# Parabolic growth constant of a silicide from its free energy of formation

A layer of the compound $\mathrm{M}_a\mathrm{Si}_b$ between a metal M and silicon thickens when atoms cross it and react on the far side. Under the premises below, the square of its thickness grows linearly with time, at a rate fixed by the temperature, the Gibbs energy of formation and the tracer diffusivities of the two elements in the compound.

## Conventions and premises

The coordinate $z$ is normal to the layer and points from the metal to the silicon. The metal interface lies at $z_1(t)$, the silicon interface at $z_2(t)$, and the thickness is $x=z_2-z_1$. A dot denotes a time derivative. Fluxes count atoms per unit area and time and are positive toward the silicon. Chemical potentials $\mu_i$, with $i$ standing for M or Si, are per atom, and $k$ is Boltzmann's constant.

One formula unit of the compound has volume $\Omega$ and Gibbs energy $g$. The pure elements have chemical potentials $\mu_\mathrm{M}^0$ and $\mu_\mathrm{Si}^0$. The Gibbs energy of formation **per formula unit** is taken to be negative:

$$\Delta G_f=g-a\mu_\mathrm{M}^0-b\mu_\mathrm{Si}^0<0. \tag{1}$$

The derivation rests on five premises.

1. **One planar layer.** The layer is dense and free of stress, at constant and uniform temperature $T$ and pressure. No other compound forms. Metal and silicon remain in contact with the layer, and neither is used up.
2. **Pure end phases.** The metal takes up no silicon, the silicon takes up no metal, and the interfaces store no atoms.
3. **Line compound.** The homogeneity range is taken to be vanishingly narrow. Thus $g$, $\Omega$ and the concentrations $c_\mathrm{M}=a/\Omega$ and $c_\mathrm{Si}=b/\Omega$ are constants, while the chemical potentials may vary across the layer.
4. **Local equilibrium.** Each slice of the layer has defined chemical potentials. Each pure element exchanges atoms with the adjoining compound without a step in its chemical potential.
5. **Independent, uncorrelated diffusion.** Relative to the lattice of the compound, each species drifts at a velocity equal to its mobility $B_i$ times the force $-\partial\mu_i/\partial z$, with no cross terms. Isotopically labelled atoms obey the same law with the same mobility and mix ideally with unlabelled ones. The mobilities may depend on the local chemical potentials, but have no explicit dependence on position or time.

## Step 1: Chemical potentials across the layer

By Euler's theorem for extensive functions, the Gibbs energy of a phase is the sum of the chemical potentials of its atoms. Applied to one formula unit and combined with (1), this gives at every depth

$$a\left(\mu_\mathrm{M}-\mu_\mathrm{M}^0\right)+b\left(\mu_\mathrm{Si}-\mu_\mathrm{Si}^0\right)=-|\Delta G_f|. \tag{2}$$

At the metal interface, premise 4 sets $\mu_\mathrm{M}=\mu_\mathrm{M}^0$, so (2) requires $\mu_\mathrm{Si}=\mu_\mathrm{Si}^0-|\Delta G_f|/b$. At the silicon interface it sets $\mu_\mathrm{Si}=\mu_\mathrm{Si}^0$, so $\mu_\mathrm{M}=\mu_\mathrm{M}^0-|\Delta G_f|/a$.

Equation (2) leaves one independent chemical potential. Both can therefore be written with a single dimensionless variable $s(z,t)$, equal to 0 at the metal interface and 1 at the silicon interface:

$$\mu_\mathrm{M}=\mu_\mathrm{M}^0-s\,\frac{|\Delta G_f|}{a},\qquad \mu_\mathrm{Si}=\mu_\mathrm{Si}^0-(1-s)\,\frac{|\Delta G_f|}{b}. \tag{3}$$

A metal atom crossing toward the silicon descends by $|\Delta G_f|/a$ in chemical potential. A silicon atom crossing toward the metal descends by $|\Delta G_f|/b$.

## Step 2: Fluxes in terms of tracer diffusivities

A flux is a concentration times a drift velocity, so premise 5 gives, relative to the lattice,

$$J_i=-c_iB_i\,\frac{\partial\mu_i}{\partial z}. \tag{4}$$

To relate $B_i$ to a tracer diffusivity, consider a sample of the compound with uniform chemical potentials in which a fraction $y(z)$ of species $i$ is labelled. The labelled atoms have concentration $c_i^*=yc_i$ and, by ideal mixing, chemical potential $\mu_i^*=\mu_i+kT\ln y$. Their flux is

$$J_i^*=-yc_iB_i\,\frac{kT}{y}\frac{\partial y}{\partial z}=-B_ikT\,\frac{\partial c_i^*}{\partial z}.$$

This is Fick's law with the tracer diffusivity $D_i=B_ikT$, which is the Einstein relation with a correlation factor of one. Insert $B_i=D_i/kT$, the concentrations of premise 3 and the derivatives of (3) into (4):

$$J_\mathrm{M}=\frac{D_\mathrm{M}|\Delta G_f|}{\Omega kT}\frac{\partial s}{\partial z},\qquad J_\mathrm{Si}=-\frac{D_\mathrm{Si}|\Delta G_f|}{\Omega kT}\frac{\partial s}{\partial z}. \tag{5}$$

The factor $a$ in the metal concentration has cancelled the factor $1/a$ in its driving force, and likewise $b$ for silicon. The two fluxes have opposite signs.

## Step 3: Motion of the interfaces

Let $v(z,t)$ be the local velocity of the lattice in the laboratory frame. The mean velocity of species $i$ in that frame is $u_i=v+J_i/c_i$, that is,

$$u_\mathrm{M}=v+\frac{\Omega J_\mathrm{M}}{a},\qquad u_\mathrm{Si}=v+\frac{\Omega J_\mathrm{Si}}{b}. \tag{6}$$

Conservation of atoms reads $\partial c_i/\partial t+\partial(c_iu_i)/\partial z=0$. Because $c_i$ is constant, each $u_i$ is independent of $z$.

By premise 2, no metal atoms cross the silicon interface. Their flux relative to it, $c_\mathrm{M}(u_\mathrm{M}-\dot z_2)$, vanishes, so $\dot z_2=u_\mathrm{M}$. No silicon atoms cross the metal interface, so $\dot z_1=u_\mathrm{Si}$ by the same argument. The lattice velocity cancels in the difference:

$$\dot x=u_\mathrm{M}-u_\mathrm{Si}=\Omega\left(\frac{J_\mathrm{M}}{a}-\frac{J_\mathrm{Si}}{b}\right). \tag{7}$$

The bracket has the same value at every depth. Equation (7) counts one new formula unit for every $a$ metal atoms carried toward the silicon and one for every $b$ silicon atoms carried toward the metal.

## Step 4: Integration to the parabolic law

Substituting (5) into (7) shows that the two contributions add:

$$\dot x=\frac{|\Delta G_f|}{kT}\left(\frac{D_\mathrm{M}}{a}+\frac{D_\mathrm{Si}}{b}\right)\frac{\partial s}{\partial z}. \tag{8}$$

The volume $\Omega$ has dropped out. Now integrate over $z$ from $z_1$ to $z_2$ at fixed time. The left side is independent of $z$ and gives $x\dot x$. On the right, the diffusivities are functions of $s$ by premise 5, so the integral becomes one over $s$ from 0 to 1:

$$x\dot x=\frac{|\Delta G_f|}{kT}\left(\frac{\bar D_\mathrm{M}}{a}+\frac{\bar D_\mathrm{Si}}{b}\right),\qquad \bar D_i=\int_0^1D_i(s)\,ds. \tag{9}$$

The right side of the growth equation depends on neither thickness nor time. Since $x\dot x=\tfrac12\,d(x^2)/dt$, integration from a thickness $x_0$ at $t=0$ yields

$$\boxed{\;x^2=x_0^2+Kt,\qquad K=\frac{2|\Delta G_f|}{kT}\left(\frac{\bar D_\mathrm{M}}{a}+\frac{\bar D_\mathrm{Si}}{b}\right)\;} \tag{10}$$

This result holds under premises 1 to 5 and defines the parabolic constant $K$, with $\dot x=K/2x$. The diffusivities are tracer values averaged over the range of chemical potential that the layer spans. If they are constant, $\bar D_i=D_i$.

## Consequences

**Energy per atom.** Define the formation energy per atom, $\Delta g_f=\Delta G_f/(a+b)$, and the atomic fractions $N_\mathrm{M}=a/(a+b)$ and $N_\mathrm{Si}=b/(a+b)$. Equation (10) becomes

$$K=\frac{2|\Delta g_f|}{kT}\left(\frac{\bar D_\mathrm{M}}{N_\mathrm{M}}+\frac{\bar D_\mathrm{Si}}{N_\mathrm{Si}}\right).$$

Hence $K$ is independent of the size chosen for the formula unit. Putting an energy per atom into (10) in place of $\Delta G_f$ would make $K$ too small by the factor $a+b$.

**Free-energy balance.** Diffusion dissipates free energy at a rate per unit volume equal to the sum of flux times force. By (3) and (7), this sum is $(|\Delta G_f|\dot x/\Omega)\,\partial s/\partial z$. Its integral across the layer is

$$-\int_{z_1}^{z_2}\sum_iJ_i\,\frac{\partial\mu_i}{\partial z}\,dz=|\Delta G_f|\,\frac{\dot x}{\Omega}.$$

Since $\dot x/\Omega$ formula units form per unit area and time, diffusion through the layer dissipates the whole free energy released by the reaction.

**Diffusivity that varies across the layer.** By (3), the metal activity $\exp[(\mu_\mathrm{M}-\mu_\mathrm{M}^0)/kT]$ equals $e^{-\lambda s}$, with $\lambda=|\Delta G_f|/(akT)$. Suppose that silicon is immobile and that the metal diffusivity is proportional to this activity, $D_\mathrm{M}=D_0e^{-\lambda s}$. Equations (9) and (10) then give

$$\bar D_\mathrm{M}=D_0\,\frac{1-e^{-\lambda}}{\lambda},\qquad K=2D_0\left(1-e^{-\lambda}\right).$$

In this case, using the metal-side value $D_0$ in place of the average would overestimate $K$ by the factor $\lambda/(1-e^{-\lambda})$.

**Position of a marker.** For constant diffusivities, (8) makes $\partial s/\partial z$ uniform and therefore equal to $1/x$. The fluxes (5) are then uniform, and so is $v$ by (6). In the frame where $v=0$, the interfaces move at $\dot z_2=\Omega J_\mathrm{M}/a$ and $\dot z_1=\Omega J_\mathrm{Si}/b$. Metal transport thus adds compound at the silicon interface, and silicon transport adds it at the metal interface.

Take $x_0=0$ and an inert marker that starts at the original contact plane and stays fixed in the lattice. The fraction of the layer lying between the marker and the silicon is the constant ratio $\dot z_2/\dot x$:

$$\phi=\frac{D_\mathrm{M}/a}{D_\mathrm{M}/a+D_\mathrm{Si}/b}. \tag{11}$$

With $\Delta G_f$ known, (10) and (11) can be solved for both diffusivities:

$$D_\mathrm{M}=\frac{a\phi KkT}{2|\Delta G_f|},\qquad D_\mathrm{Si}=\frac{b(1-\phi)KkT}{2|\Delta G_f|}.$$

## Numerical illustration: Co₂Si with cobalt as the main mover

Consider a model Co₂Si layer, with $a=2$ and $b=1$, that obeys premises 1 to 5. It grows from zero thickness for 60 s at 700 K. The following parameters are assumed round values, so the results belong to the model and are not measured properties of Co₂Si:

- a formation energy of magnitude $|\Delta G_f|$ = 1.0 eV per formula unit, or 96.5 kJ per mole of formula units;
- a constant cobalt tracer diffusivity $D_\mathrm{Co}$ = 0.4 nm²/s, or 4.0 × 10⁻¹⁵ cm²/s;
- a constant silicon tracer diffusivity $D_\mathrm{Si}$ = 0.01 nm²/s, or 1.0 × 10⁻¹⁶ cm²/s;
- a volume per formula unit $\Omega$ = 0.03 nm³.

For this stoichiometry, (10) reduces to

$$K=\frac{|\Delta G_f|}{kT}\left(D_\mathrm{Co}+2D_\mathrm{Si}\right).$$

| Quantity | Model value |
|---|---|
| Thermal energy $kT$ | 60.3 meV |
| Driving force $\lvert\Delta G_f\rvert/kT$ | 16.6 |
| Drop of $\mu_\mathrm{Co}$ across the layer | 0.500 eV |
| Drop of $\mu_\mathrm{Si}$ in the opposite direction | 1 eV |
| Parabolic constant $K$ | 6.96 nm²/s |
| Final thickness $x=\sqrt{Kt}$ | 20.4 nm |
| Final growth rate $K/2x$ | 0.170 nm/s |
| Final cobalt flux, from (5) | 1.08 × 10¹⁵ atoms/(cm² s) |

The diffusivities stand in the ratio 40, but their contributions to growth stand in the ratio 20, because a formula unit takes two cobalt atoms and one silicon atom. By (11), cobalt transport builds 95.2 percent of the layer. A marker from the original contact plane ends up 19.5 nm from the silicon and 0.97 nm from the cobalt.

The anneal consumes $2x/\Omega$ = 1.36 × 10¹⁷ cobalt atoms per cm², so premise 1 requires a cobalt film holding more than this amount. With enough cobalt to continue, doubling the thickness to 40.9 nm takes four times as long, a total of 240 s.

The thickness $x=\sqrt{Kt}$ of the model Co₂Si layer is plotted against time at 700 K, with $K$ = 6.96 nm²/s, together with the parts $\phi x$ and $(1-\phi)x$ on the silicon and cobalt sides of the marker. Growth slows as the layer thickens, so the 20.4 nm formed by the end of the 60 s anneal take a further 180 s to double. Both parts grow as $\sqrt{t}$, and cobalt transport accounts for the same 95.2 percent of the layer at all times.

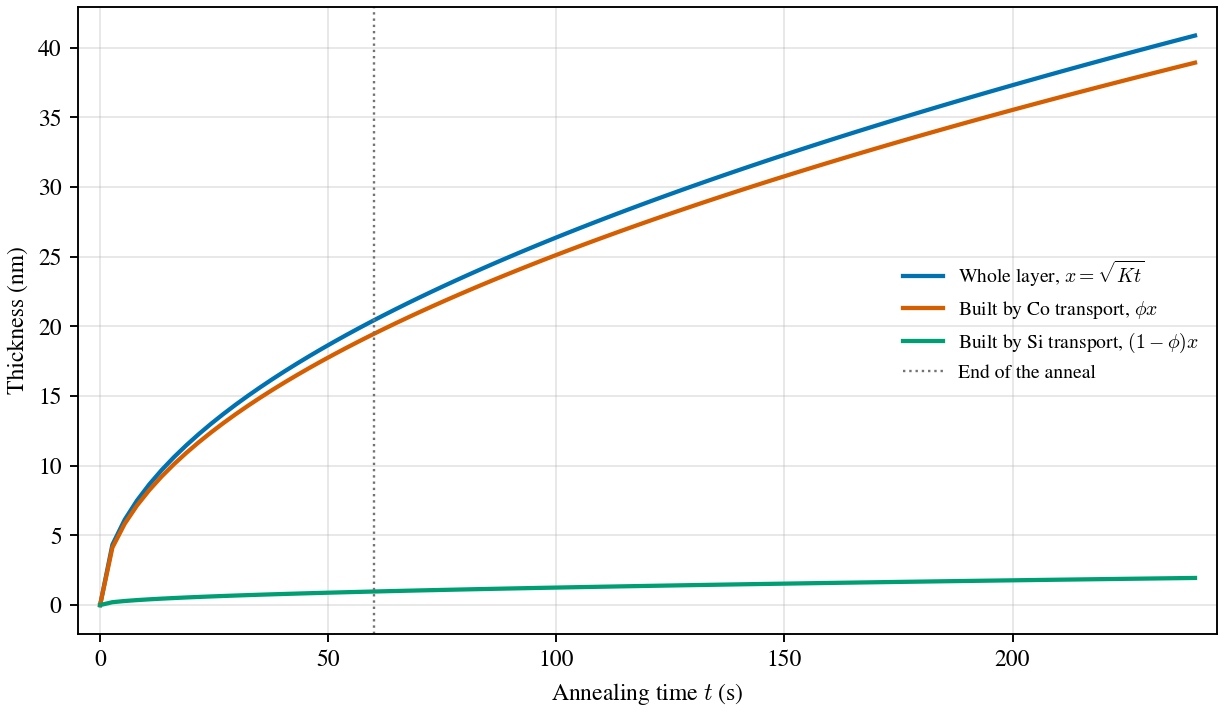

